# How thick must a weakly doped layer be?

Donor atoms in n-type germanium release mobile electrons and stay behind as fixed positive charges. Here a surface layer has fewer donors than the bulk beneath it, so electrons spread into it and make its potential $\psi_s$ negative. The curves are calculated for equilibrium at 300 K, with an abrupt doping step, no electric field at the surface itself, and holes neglected.

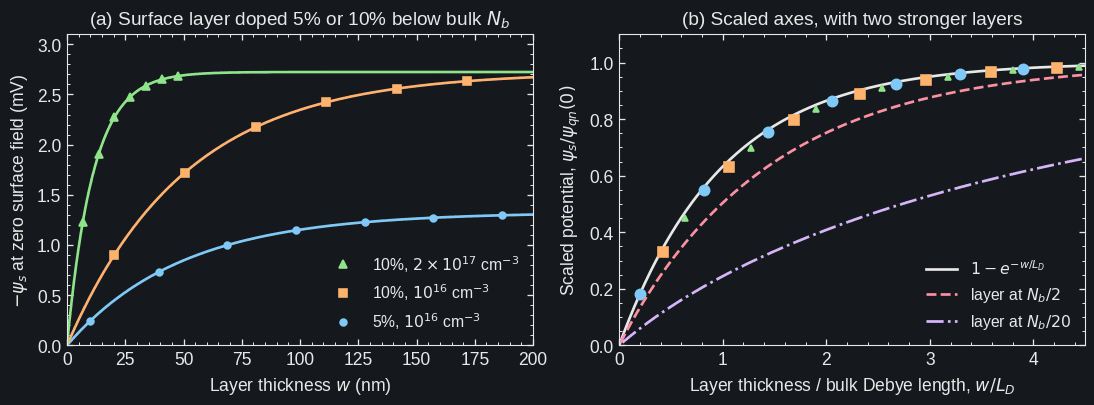

**1. In panel (a), which two curves head for the same height, and what do they share?**

They share the percentage by which the layer is underdoped, not the bulk doping $N_b$. In a thick layer, the electron density near the surface settles at the local donor density $N_s$. In equilibrium, electron density varies as $e^{\psi/V_t}$, where $V_t = 25.85$ mV is the thermal voltage. The final potential is therefore $V_t\ln(N_s/N_b)$: only the ratio counts.

**2. How much sooner does the green curve get there than the orange one?**

Read the thickness at which each curve crosses 1.7 mV. The two values differ by a factor of about 4.5. The bulk dopings differ by a factor of 20, and $\sqrt{20}\approx4.5$. This is the mark of the Debye length $L_D\propto1/\sqrt{N_b}$, the distance over which electrons screen a disturbance. It is 48 nm for $N_b=10^{16}\ \mathrm{cm^{-3}}$.

**3. A new sample has $N_b=4\times10^{16}\ \mathrm{cm^{-3}}$ and a layer doped 10% lower. How thick must the layer be to reach 80% of its final potential?**

Panel (b) measures thickness in Debye lengths and potential as a fraction of its final value. All three sets of markers then fall close to the white curve, so the new sample should too. Four times the doping halves $L_D$ to 24 nm. Go across from 0.8 to the white curve, read the thickness below, and multiply by 24 nm. The answer is about 40 nm.

**4. Why does the purple curve rise so slowly, and is the layer's own doping enough to explain it?**

With 20 times fewer donors, the layer's own Debye length is about 4.5 bulk Debye lengths. At that thickness, near the right edge, the purple curve has reached roughly the height that the white curve has at 1. So the layer's own doping explains much of the delay.

Now test a thin layer, at $w/L_D=1.4$. That is only 0.31 of the layer's own Debye lengths, so the white curve's formula would give $1-e^{-0.31}\approx0.27$. The purple curve is already at about 0.32. There the surface electron density is $20^{-0.32}N_b\approx0.38N_b$, nearly eight times the layer's donor density of $0.05N_b$. Electrons do the screening, and a thin layer borrows most of its electrons from the bulk. Its effective screening length is therefore shorter than its donors alone suggest.